## Appendix: Optimal controller weight when every second CVD batch is measured

### Model and conventions

Film thickness in a CVD reactor is written as $y_t = T + N_t + x_t$, where $t$ counts batches, $T$ is the target, $x_t$ is the recipe offset expressed as thickness, and $N_t$ is the disturbance that the gauge would read at zero offset. An offset acts in full on the batch it is set for. The disturbance follows the IMA(1,1) model

$$N_t - N_{t-1} = a_t - q\,a_{t-1},\qquad 0<q<1,$$

with uncorrelated shocks $a_t$ of mean zero and variance $s^2$. The weight is the fraction of a measured deviation that the controller corrects. With every batch measured, the optimal weight is $w = 1-q$ and the deviation from target is $a_t$.

The smallest case in which sampling matters has one unmeasured batch between measurements, $m=2$. The model system takes the assumed values $q=$ 0.5, hence $w=1/2$, and $s=$ 2 nm. Batches $t=2j$ are measured, and each reading is available before the next batch starts. Write $Z_j = N_{2j}$ and $D_j = Z_j - Z_{j-1}$. "Optimal" means smallest mean square error among forecasts consisting of $Z_j$ plus a linear combination of $D_j, D_{j-1},\dots$, with an unlimited past record.

### The sampled disturbance

Adding two successive differences of $N_t$ gives

$$D_j = a_{2j} + \tfrac12 a_{2j-1} - \tfrac12 a_{2j-2}.$$

Neighbouring differences $D_j$ and $D_{j+1}$ share the single shock $a_{2j}$, with coefficients $1$ and $-\tfrac12$. Differences further apart share none. The autocovariances are therefore

$$\gamma_0 = \left(1+\tfrac14+\tfrac14\right)s^2 = \tfrac32 s^2,\qquad \gamma_1 = -\tfrac12 s^2,\qquad \gamma_k = 0\ \ (k\ge 2).$$

Now define, for a number $0<\theta<1$,

$$b_j = \sum_{i=0}^{\infty}\theta^i D_{j-i},\qquad\text{so that}\qquad D_j = b_j - \theta\, b_{j-1}.$$

For $k\ge1$ its covariance with an earlier difference is

$$\mathrm{Cov}(b_j, D_{j-k}) = \theta^{k-1}\left[\gamma_1(1+\theta^2) + \theta\gamma_0\right].$$

The bracket vanishes when $1+\theta^2 = 3\theta$. The two roots are reciprocals of each other, and the one below 1 is

$$\theta_2 = \frac{3-\sqrt5}{2}.$$

With this choice $b_j$ is uncorrelated with all earlier differences, and hence with all earlier $b$. The sampled disturbance is thus again IMA(1,1), with parameter $\theta_2$ and innovations $b_j$.

### Weight and innovation variance

Let $F_j = Z_j - \theta_2 b_j$. Then $Z_{j+1}-F_j = D_{j+1}+\theta_2 b_j = b_{j+1}$. This error is uncorrelated with every past difference, so $F_j$ is the optimal forecast of $Z_{j+1}$. Substituting $b_j = Z_j - F_{j-1}$ into its definition gives the updating rule

$$F_j = F_{j-1} + w(2)\,(Z_j - F_{j-1}),\qquad w(2) = 1-\theta_2 = \frac{\sqrt5-1}{2}.$$

Numerically $w(2)=$ 0.6180, compared with $w=1/2$ when every batch is measured.

Since $b_j = D_j + \theta_2 b_{j-1}$ and $b_j$ is uncorrelated with $b_{j-1}$, the innovation variance is

$$s_2^2 = \mathrm{Cov}(b_j,D_j) = \gamma_0+\theta_2\gamma_1 = \frac{3+\sqrt5}{4}\,s^2,$$

which is 1.309 $s^2$.

The controller sets $x=-F_j$ for the two batches after measurement $j$. The next measured deviation from target is then $b_{j+1}$, and the offset is changed by $-w(2)$ times that deviation. If a measured batch is 3 nm too thick, the offset is lowered by 1.85 nm; the weight $w=1/2$ would lower it by 1.50 nm.

### Check by direct minimisation

The same weight follows without the innovation form. Let the controller use any fixed weight $v$ with $0<v<2$. Its measured deviations obey

$$e_{j+1} = (1-v)\,e_j + D_{j+1}.$$

Because $\gamma_k=0$ for $k\ge2$, $\mathrm{Cov}(e_j,D_{j+1})=\gamma_1$. Equating the variances of $e_{j+1}$ and $e_j$ in the stationary state gives

$$V(v) = \frac{\gamma_0+2(1-v)\gamma_1}{v(2-v)} = \frac{\tfrac12+v}{v(2-v)}\,s^2.$$

Setting the derivative to zero yields $v^2+v-1=0$. Its root in the allowed interval is $v=w(2)$, and $V(w(2))=s_2^2$. Keeping the old weight gives $V(1/2)=\tfrac43 s^2$, a variance 1.9 % above the minimum.

The curve of $V(v)/s^2$ is shallow around its minimum at $w(2)$, so the old weight $w$ lies only slightly above the lowest point. It is plotted against the fixed weight $v$ for measurement of every second batch, with $q=$ 0.5 held fixed.

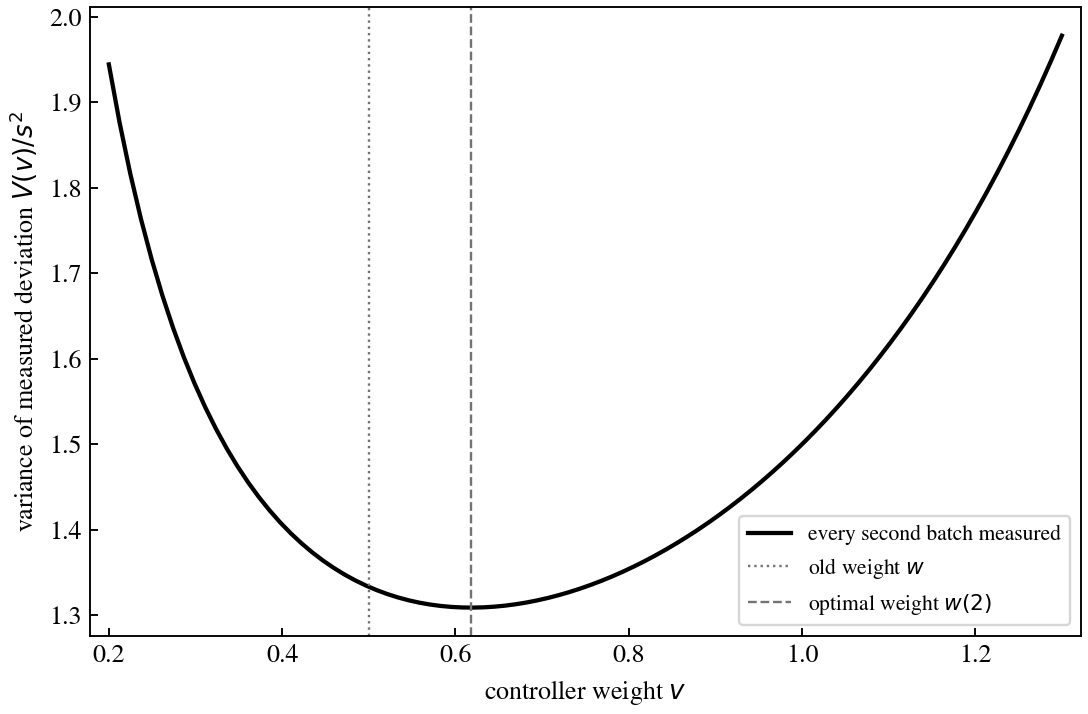

### The unmeasured batch

Introduce the level $L_t = N_t - q\,a_t$. The disturbance model then reads

$$N_{t+1}=L_t+a_{t+1},\qquad L_{t+1}=L_t+w\,a_{t+1}.$$

The two batches after a measurement therefore have

$$N_{2j+1}=L_{2j}+a_{2j+1},\qquad N_{2j+2}=L_{2j}+\tfrac12a_{2j+1}+a_{2j+2}.$$

The later shocks are uncorrelated with the data up to batch $2j$. Both batches consequently have the same optimal forecast, $F_j$, and holding the offset constant between measurements is optimal for both. Their error variances differ by $\tfrac14s^2$:

$$\mathrm{Var}(N_{2j+1}-F_j)=s_2^2-\tfrac14s^2=\frac{2+\sqrt5}{4}\,s^2.$$

In the model system the standard deviation from target is 2.06 nm for the unmeasured batch and 2.29 nm for the measured one. The measured batch has the larger spread because it is one batch further from the last reading.

### Comparison with the general statement

For measurement of every $m$-th batch and any $0<q<1$, the difference between successive readings is

$$D_j = a_{mj} + w\sum_{k=1}^{m-1}a_{mj-k} - q\,a_{mj-m}.$$

Its nonzero autocovariances are $\gamma_0=[1+q^2+(m-1)w^2]s^2$ and $\gamma_1=-q s^2$. The condition $\gamma_1(1+\theta_m^2)+\theta_m\gamma_0=0$ becomes

$$\frac{1+\theta_m^2}{\theta_m} = \frac{1+q^2+(m-1)w^2}{q}.$$

Subtracting 2 from both sides, and using $w=1-q$ and $w(m)=1-\theta_m$, gives

$$\frac{w(m)^2}{1-w(m)} = \frac{m\,w^2}{1-w}.$$

The innovation variance follows from the same condition:

$$s_m^2=\gamma_0+\theta_m\gamma_1=-\frac{\gamma_1}{\theta_m}=s^2\,\frac{1-w}{1-w(m)}.$$

With $\kappa=m w^2/(1-w)$, the root between 0 and 1 is

$$w(m)=\frac{\sqrt{\kappa^2+4\kappa}-\kappa}{2}.$$

For $m=2$ and $w=1/2$, $\kappa=1$. The general formulas then return $w(2)=(\sqrt5-1)/2$ and $s_2^2=(3+\sqrt5)s^2/4$, the results of the small model. The table evaluates them for the assumed $q$ and $s$.

| $m$ | $\kappa$ | $w(m)$, closed form | $w(m)$ | $s_m^2/s^2$ | $s_m$ (nm) |
|---|---|---|---|---|---|
| 1 | 1/2 | $1/2$ | 0.500 | 1 | 2 |
| 2 | 1 | $(\sqrt5-1)/2$ | 0.618 | 1.31 | 2.29 |
| 4 | 2 | $\sqrt3-1$ | 0.732 | 1.87 | 2.73 |

The right-hand side of the weight relation grows in proportion to $m$, and its left-hand side increases with $w(m)$ between 0 and 1. Sparser measurement therefore calls for a larger weight on each reading, and the innovation variance rises with it.